# The Vlasov limit and Dobrushin's estimate

**Conventions.** $N$ identical classical particles move in $\mathbb R^3$. Their phase points $z_i=(x_i,v_i)$ obey

$$\dot x_i=v_i,\qquad \dot v_i=\frac1N\sum_{j\ne i}K(x_i-x_j).\tag{1}$$

The kernel $K$ is an acceleration. It is odd, continuously differentiable and Lipschitz continuous:

$$|K(x)-K(y)|\le L\,|x-y|.$$

The constant $L>0$ has the dimension of an inverse time squared. All measures are probability measures on the six-dimensional phase space with finite first moments. A density is normalised to one and shares its symbol with the measure it defines. Times are non-negative.

## Problem 1. How can point particles solve a partial differential equation?

The mean field of a measure $\mu$ and the Vlasov equation for a density $f_t$ are

$$A[\mu](x)=\int K(x-x')\,\mu(dz'),\qquad \partial_tf+v\cdot\nabla_xf+A[f]\cdot\nabla_vf=0.\tag{2}$$

Give (2) a meaning for measures, and show that it is solved by the empirical measure $\mu^N_t=\frac1N\sum_i\delta_{z_i(t)}$.

**Solution.**

*Moving the derivatives.* Multiply (2) by a smooth function $\psi(x,v)$ of compact support and integrate by parts. Since $v$ does not depend on $x$, nor $A$ on $v$, the derivatives pass to $\psi$:

$$\frac{d}{dt}\int\psi\,d\mu_t=\int\big(v\cdot\nabla_x\psi+A[\mu_t]\cdot\nabla_v\psi\big)\,d\mu_t.\tag{3}$$

No derivative of $\mu_t$ in $x$ or $v$ is left. A family of measures that obeys (3) for every such $\psi$ is called a weak solution.

*The missing term $j=i$.* The field $A[\mu^N_t](x_i)=\frac1N\sum_jK(x_i-x_j)$ contains a self-interaction that (1) omits. An odd kernel has $K(0)=0$, so this term vanishes and $\dot v_i=A[\mu^N_t](x_i)$. The chain rule gives

$$\frac{d}{dt}\,\frac1N\sum_i\psi(z_i)=\frac1N\sum_i\Big(v_i\cdot\nabla_x\psi(z_i)+A[\mu_t^N](x_i)\cdot\nabla_v\psi(z_i)\Big),$$

which is (3) for $\mu^N_t$.

*What is left to prove.* No average and no limit has been taken. The particles and a continuous density solve the same equation with different initial data, so the mean-field limit is a question of continuous dependence on those data.

## Problem 2. In what sense is a set of points close to a density?

Fix a time $\tau>0$ and give phase space the norm $\|z\|=|x|+\tau|v|$, which is a length. A coupling $\Gamma$ of $\mu$ and $\nu$ is a measure on pairs $(z,z')$ with marginals $\mu$ and $\nu$. The Wasserstein distance is

$$W_1(\mu,\nu)=\inf_\Gamma\int\|z-z'\|\,d\Gamma.$$

Show that it controls Lipschitz observables and the mean field.

**Solution.**

*Why a transport distance is used.* The set of particle positions in phase space has probability one under $\mu^N$ and zero under any density. The largest difference between probabilities of sets therefore stays equal to one for every $N$. In $W_1$, mass is instead charged for the distance over which it must be moved.

*Observables.* Let $|g(z)-g(z')|\le\Lambda\|z-z'\|$. For any coupling, $\int g\,d\mu-\int g\,d\nu=\int[g(z)-g(z')]\,d\Gamma$. Taking the modulus and then the infimum gives

$$\Big|\int g\,d\mu-\int g\,d\nu\Big|\le\Lambda\,W_1(\mu,\nu).\tag{4}$$

*Fields.* Write the difference of two mean fields, taken at points $y$ and $y'$, as one integral over $\Gamma$:

$$A[\mu](y)-A[\nu](y')=\int\big[K(y-x)-K(y'-x')\big]\,d\Gamma.$$

The Lipschitz condition and the triangle inequality give

$$\big|A[\mu](y)-A[\nu](y')\big|\le L\,|y-y'|+L\int|x-x'|\,d\Gamma.\tag{5}$$

The first term comes from displacing the point at which the field is read, the second from displacing its sources. For $\mu=\nu$ and the coupling $z'=z$, (5) shows that every mean field has the Lipschitz constant $L$. For $y=y'$ it shows that two mean fields differ by at most $LW_1(\mu,\nu)$.

## Problem 3. Where does the rate in Dobrushin's estimate come from?

Use the existence theorem for the Vlasov equation with a Lipschitz kernel. Each initial measure with a finite first moment has a weak solution that is continuous in time with respect to $W_1$. Every such solution is the image of its initial measure under the flow $Z_t=(X_t,V_t)$ of $\dot x=v$, $\dot v=A[\mu_t](x)$.

Prove that two such solutions obey

$$W_1(\mu_t,\nu_t)\le e^{Ct}\,W_1(\mu_0,\nu_0),\qquad C=\max\Big(\frac1\tau,\;2L\tau\Big),\tag{6}$$

and choose $\tau$ to make $C$ smallest.

**Solution.**

*Couple once, then let the pairs move.* Take any coupling $\Gamma$ of $\mu_0$ and $\nu_0$. Move the first member of each pair with the flow $Z_t$ of $\mu_t$ and the second with the flow $Z'_t$ of $\nu_t$. The result is a coupling of $\mu_t$ and $\nu_t$. Define the mean gaps

$$P(t)=\int|X_t(z)-X'_t(z')|\,d\Gamma,\qquad Q(t)=\int|V_t(z)-V'_t(z')|\,d\Gamma.$$

They are finite on bounded time intervals, because the fields grow at most linearly and the first moments are finite. The moved coupling need not be the best one, so $W_1(\mu_t,\nu_t)\le D(t)$, where $D=P+\tau Q$.

*The factor 2.* Integrate the equations of both flows in time and subtract. Apply (5) with the moved coupling, then average over $\Gamma$. Each of the two terms of (5) contributes $LP$:

$$P(t)\le P(0)+\int_0^tQ\,dt',\qquad Q(t)\le Q(0)+2L\int_0^tP\,dt'.$$

*Closing the inequality.* The definition of $C$ gives $Q+2L\tau P\le C\,(P+\tau Q)$. Hence $D(t)\le D(0)+C\int_0^tD\,dt'$, and Grönwall's lemma yields $D(t)\le e^{Ct}D(0)$. The infimum over the initial coupling turns $D(0)$ into $W_1(\mu_0,\nu_0)$, which proves (6). Equal initial data therefore give equal solutions.

*The choice of norm.* In units with $\tau=1$, the rate is $\max(1,2L)\le1+2L$, so (6) also holds with $1+2L$ in those units. The two entries of the maximum have the product $2L$ for every $\tau$. The larger one is thus smallest when they are equal:

$$\tau=\frac1{\sqrt{2L}},\qquad C=\sqrt{2L}.\tag{7}$$

This choice is used from here on.

*The exponential cannot be removed.* Take $K(x)=Lx$ and two particles at $\pm\xi$ on a line. Equation (1) gives $\ddot\xi=\frac12L\,(2\xi)=L\xi$, which is solved by $\xi=\xi_0e^{\sqrt L\,t}$ with $\xi_0>0$. A point mass at rest at the origin is another solution. Their distance is $(1+\tau\sqrt L)\,\xi_0e^{\sqrt L\,t}$. An estimate that covers all kernels with the constant $L$ therefore needs a rate of at least $\sqrt L$.

## Problem 4. Why is the sampling error $N^{-1/6}$?

Let $f_0\le f_{\max}$ be supported in a box made of a cube of side $b$ in position and a cube of side $u$ in velocity. Its diameter is $\Delta=\sqrt3\,(b+\tau u)$. Draw the $N$ initial points independently from $f_0$, and let $\mathbb E$ denote the mean over the draws. Bound $W_1(\mu^N_0,f_0)$ from both sides.

**Solution.**

*Match mass locally first.* Halve all six edges $k$ times. This gives $2^{6k}$ cells $q$ of diameter $2^{-k}\Delta$. Start at a finest level $J$ and pair as much mass as possible within each cell. Pair the remainder within the cells of level $J-1$, and continue up to the whole box. Pairing removes equal amounts from both measures, so the mass still unpaired after level $k$ is

$$\eta_k=\frac12\sum_q\big|\mu_0^N(q)-p_q\big|,\qquad p_q=\int_qf_0\,dz,\qquad\eta_0=0.$$

The mass $1-\eta_J$ is paired at level $J$, and the mass $\eta_k-\eta_{k-1}$ at level $k-1$. Charging each part the diameter of its cell gives

$$\frac{W_1}{\Delta}\le2^{-J}(1-\eta_J)+\sum_{k=1}^J2^{1-k}(\eta_k-\eta_{k-1})=2^{-J}+\sum_{k=1}^J2^{-k}\eta_k.$$

*Where independence enters.* The number of particles in a cell is binomial, with variance $Np_q(1-p_q)$. Hence $\mathbb E|\mu^N_0(q)-p_q|\le\sqrt{p_q/N}$. The Cauchy–Schwarz inequality gives $\sum_q\sqrt{p_q}\le2^{3k}$, so $\mathbb E\eta_k\le2^{3k}/(2\sqrt N)$. Since $\sum_{k=1}^J4^k=\frac43(4^J-1)$,

$$\frac{\mathbb E W_1}{\Delta}\le2^{-J}+\frac23\,\frac{4^J}{\sqrt N}=N^{-1/6}\Big(\frac1s+\frac23s^2\Big),\qquad s=2^JN^{-1/6}.$$

Choose the integer $J\ge0$ for which $\frac23<s\le\frac43$. It exists because this interval spans a factor of two and $N^{-1/6}\le1$. The bracket is convex, with the values 1.80 and 1.94 at the ends of the interval. It is therefore below 2, and

$$\mathbb E\,W_1(\mu_0^N,f_0)\le2\Delta\,N^{-1/6}.\tag{8}$$

*No placement improves the exponent.* A ball $\|z\|\le r$ has the volume

$$\int_0^r4\pi y^2\,\frac{4\pi}{3}\Big(\frac{r-y}{\tau}\Big)^3dy=\frac{4\pi^2r^6}{45\,\tau^3}.$$

The balls around the $N$ particles thus hold at most the fraction $(r/r_N)^6$ of $f_0$, where $r_N^6=45\tau^3/(4\pi^2Nf_{\max})$. Any coupling must move the rest farther than $r$. The mean of a distance is the integral over $r$ of the probability that it exceeds $r$, so every configuration has

$$W_1(\mu_0^N,f_0)\ge\int_0^{r_N}\Big[1-\Big(\frac r{r_N}\Big)^6\Big]dr=\frac67\Big(\frac{45\,\tau^3}{4\pi^2f_{\max}}\Big)^{1/6}N^{-1/6}.\tag{9}$$

The 6 in the exponent is the dimension of phase space.

## Problem 5. For how long is the Vlasov description guaranteed?

Keep $K$ and the density $f_0$ of Problem 4 fixed. Find a time up to which the mean of $W_1(\mu^N_t,f_t)$ stays below a tolerance $\delta$, and state the limit $N\to\infty$.

**Solution.**

*Combining the pieces.* Problem 1 allows $\mu_t=\mu^N_t$ in (6). With $\nu_t=f_t$ and (8),

$$\mathbb E\,W_1(\mu^N_t,f_t)\le2\Delta\,N^{-1/6}e^{Ct}.\tag{10}$$

Independence was used at $t=0$. No assumption on later correlations is needed, since (6) holds for each draw separately. The right side of (10) reaches $\delta$ at

$$t_*=\frac{\ln N}{6C}-\frac1C\ln\frac{2\Delta}{\delta}.\tag{11}$$

This time is positive if $N>(2\Delta/\delta)^6$. Each further interval $1/C$ costs a factor $e^6$ in particle number.

*The time $\ln N/(6C)$ is the borderline.* At that time the right side of (10) equals $2\Delta$ and does not decrease with $N$. Take instead the interval $0\le t\le\theta\ln N/(6C)$ with $0<\theta<1$. By (6), (8) and Markov's inequality, the probability that the distance exceeds $\delta$ anywhere in this interval is at most

$$\frac{2\Delta}{\delta}\,N^{-(1-\theta)/6},$$

which tends to zero. This is the mean-field limit, and it includes every fixed time interval.

*What happens after $t_*$.* Equation (10) is an upper bound, so it does not imply that the two solutions separate at $t_*$. By (9), however, no choice of initial points lets (6) certify a fixed tolerance beyond $\ln N/(6C)$ plus a constant.

## Problem 6. Does the limit produce entropy?

Show that $\int F(f_t)\,dz$ is constant for every measurable function $F$ with $F(0)=0$ and $F(f_0)$ integrable. Decide whether closeness in $W_1$ implies closeness of these integrals.

**Solution.**

*Volume is preserved.* The vector field $(v,A[f_t](x))$ is continuously differentiable in $z$ and has zero divergence. By Liouville's theorem, $Z_t$ has unit Jacobian. The transported measure therefore has the density $f_t(Z_t(z))=f_0(z)$, and a change of variables gives

$$\int F(f_t)\,dz=\int F(f_0)\,dz.\tag{12}$$

This includes the entropy per particle $S=-k_B\int f\ln(f/f_{\rm ref})\,dz$, with $f_{\rm ref}$ any positive constant with the dimension of $f$. The equation also remains reversible: substitution in (2) shows that $f_{t_1-t}(x,-v)$ is a solution for $0\le t\le t_1$ whenever $f_t(x,v)$ is one.

*The conservation law concerns densities.* The empirical measure has no density, so (12) does not apply to it. Nor is $S$ continuous in $W_1$. Cut a uniform density on a box into an even number of slabs of thickness $d$ along one position axis, and move the content of every second slab into its neighbour. Half the mass moves by $d$, so $W_1\le d/2$. The density is doubled on half the volume, so $S$ falls by $k_B\ln2$, however small $d$ is.

*Where an increase can enter.* Averaging over pairs of slabs undoes this change and raises $S$ by $k_B\ln2$. An entropy computed from cell averages can therefore exceed the conserved entropy in (12).

## Problem 7. Why is the Kac limit a mean-field limit?

Point particles of mass $m$ attract each other through the Kac potential of range $\ell$,

$$\phi(r)=-\frac{2a}{(2\pi)^{3/2}\ell^3}\,e^{-r^2/2\ell^2},\qquad a>0.$$

At $t=0$ they are released, without walls, from a cube of side $b=\lambda\ell$ at number density $n$, so that $N=n\lambda^3\ell^3$. Identify $a$, bring the motion into the form (1), and find $L$ and $C$.

**Solution.**

*The van der Waals constant.* The Fourier transform of $\phi$ at wave number $k$ is $-2a\,e^{-k^2\ell^2/2}$. For a number density $\rho(x)$ whose variations have $k\ell\to0$, the mean potential $\phi*\rho$ tends to $-2a\rho$. The force per volume is then $-\rho\nabla(-2a\rho)=\nabla(a\rho^2)$. It corresponds to a pressure $-a\rho^2$, the attractive term of the van der Waals equation.

*The origin of $1/N$.* Newton's equations take the form (1) with $K=-(N/m)\nabla\phi$. The factor $\ell^3$ in $N$ cancels the one in $\phi$:

$$K(x)=-\frac{c^2}{2\ell^2}\,x\,e^{-|x|^2/2\ell^2},\qquad c^2=\frac{4an\lambda^3}{(2\pi)^{3/2}m}.\tag{13}$$

Here $c$ is a speed that does not depend on $\ell$. With $\ell$ as unit of length and $\ell/c$ as unit of time, the kernel becomes $-\frac12x\,e^{-|x|^2/2}$ and contains no parameter. The Kac limit $\ell\to\infty$ at fixed $n$ and $\lambda$ is thus the limit $N\to\infty$ at a fixed kernel.

*The Lipschitz constant.* Put $y=|x|/\ell$. The symmetric matrix $\nabla K$ is $-c^2/(2\ell^2)$ times a matrix with the radial eigenvalue $(1-y^2)e^{-y^2/2}$ and the double transverse eigenvalue $e^{-y^2/2}$. Both equal one at the origin and are smaller elsewhere. The radial one has its minimum $-2e^{-3/2}>-1$ at $y^2=3$. The largest modulus is therefore one, and with (7)

$$L=\frac{c^2}{2\ell^2},\qquad C=\frac c\ell,\qquad\tau=\frac\ell c.\tag{14}$$

## Problem 8. What is guaranteed for a model of methane?

Give the particles of Problem 7 the mass of CH₄, $m=$ 16.04 amu. Take $n=$ 1 nm⁻³ and $\lambda=$ 2. The strength $a=$ 4 meV nm³ and the ranges in the table below are assumed parameters, so the results belong to this model.

Draw the positions uniformly from the cube. Draw the velocities uniformly from a cube of side $u$ centred on zero, with variance $k_BT/m$ per component at $T=$ 300 K. Find the guaranteed time for the tolerance $\delta=\epsilon\ell$ with $\epsilon=$ 0.1. Then examine the effect of a repulsive core.

**Solution.**

*The scales.* The variance of a velocity component is $u^2/12$, so $u=\sqrt{12k_BT/m}=$ 1370 m/s. Equation (13) gives $c=$ 221 m/s. The diameter of the box follows from $\Delta/\ell=\sqrt3\,(\lambda+u/c)=$ 14.2. In the units of Problem 7, $f_0$ does not depend on $\ell$, as Problem 5 requires.

*The initial error.* With $f_{\max}=(bu)^{-3}$, the bounds (9) and (8) become

$$\frac67\Big(\frac{45}{4\pi^2}\Big)^{1/6}\sqrt{\frac{\lambda u}{c}}\;N^{-1/6}\le\frac{\mathbb E\,W_1(\mu_0^N,f_0)}{\ell}\le\frac{2\Delta}{\ell}\,N^{-1/6}.$$

*The guaranteed time.* Insert $N^{1/6}=(n^{1/3}\lambda\ell)^{1/2}$ and (14) into (11):

$$t_*=\frac{\ell}{2c}\ln\frac{\ell}{\ell_0},\qquad\ell_0=\frac{12\,(\lambda+u/c)^2}{\epsilon^2\lambda\,n^{1/3}}.\tag{15}$$

The time is positive for ranges above $\ell_0=$ 0.0401 mm.

| Assumed $\ell$ | $N$ | Lower bound on initial $W_1/\ell$ | Upper bound on its mean | $t_*$ |
|---|---|---|---|---|
| 1 nm | 8 | 2.18 | 20.0 | none |
| 1000 nm | 8.00 × 10⁹ | 0.0689 | 0.633 | none |
| 1 mm | 8.00 × 10¹⁸ | 0.00218 | 0.0200 | 7.27 × 10⁻⁶ s |
| 10 mm | 8.00 × 10²¹ | 6.89 × 10⁻⁴ | 0.00633 | 1.25 × 10⁻⁴ s |

In the first row, every configuration starts farther from $f_0$ than the range of the force. In the second, the tolerance lies between the two bounds, and they leave the question open. In the third, $t_*$ exceeds the thermal crossing time $b/\sqrt{k_BT/m}=$ 5.07 × 10⁻⁶ s. By (15), the ratio of these two times grows logarithmically with $\ell$.

The two bounds on the initial $W_1/\ell$ are compared with the tolerance $\epsilon=$ 0.1 in the figure, where the range $\ell$ varies at fixed $n=$ 1 nm⁻³, $\lambda=$ 2 and $T=$ 300 K. Both fall as $N^{-1/6}\propto\ell^{-1/2}$: below $\ell=$ 474 nm every configuration misses the tolerance from the start, while above $\ell_0=$ 4.01 × 10⁴ nm the mean error starts within it and $t_*$ is positive. Between these two ranges the bounds leave the question open.

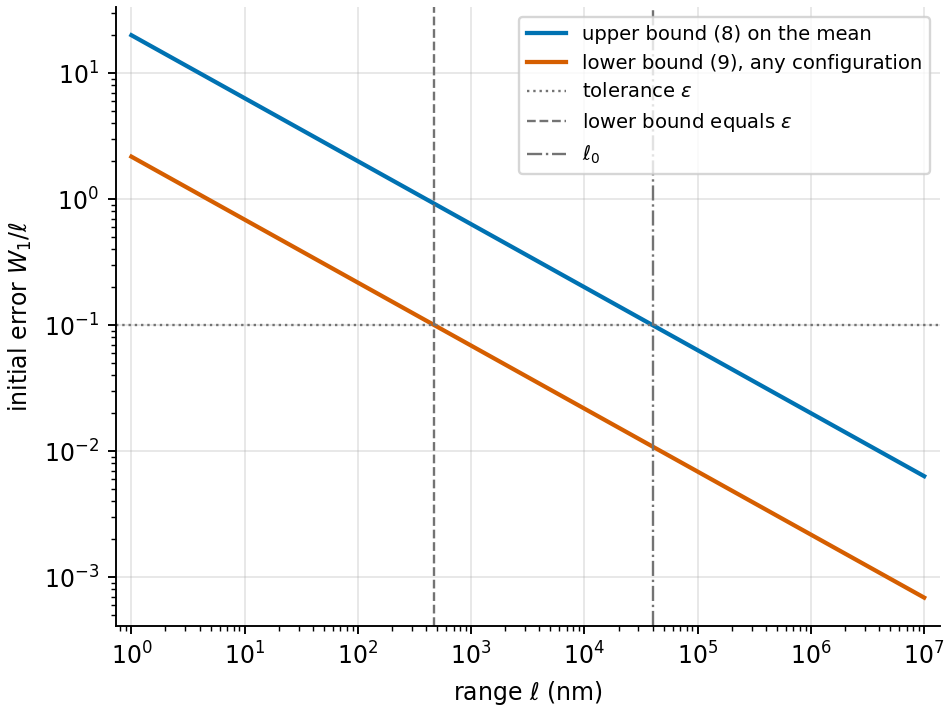

*No Maxwellian is reached.* Since $f_t(Z_t(z))=f_0(z)$, the Vlasov density takes the two values $0$ and $(bu)^{-3}$ at every time. It cannot equal a Maxwellian at any finite time, and by (12) its entropy keeps the initial value.

*The core.* A hard core has no Lipschitz force and falls outside the premises of (1). Add instead a soft core $w\,e^{-r^2/2\sigma^2}$ of fixed height $w>0$ and width $\sigma$. The gradient of the total kernel at the origin is then $Nw/(m\sigma^2)-L$ times the unit matrix, with $L$ from (14). For large $\ell$, any Lipschitz constant of that kernel is at least this number, which grows in proportion to $N$.

The rate $C$ then grows at least as $\sqrt N$, and $\ln N/(6C)$ tends to zero in the Kac limit. With the assumed values $w=$ 0.1 eV and $\sigma=$ 0.2 nm, this time is at most 4.7 × 10⁻²² s for the third row. The guarantee (15) is therefore a result for the attractive Kac part of the van der Waals interaction: for that force, the particles follow the reversible, entropy-conserving Vlasov equation with a mean error of at most $\epsilon\ell$ up to the time $(\ell/2c)\ln(\ell/\ell_0)$.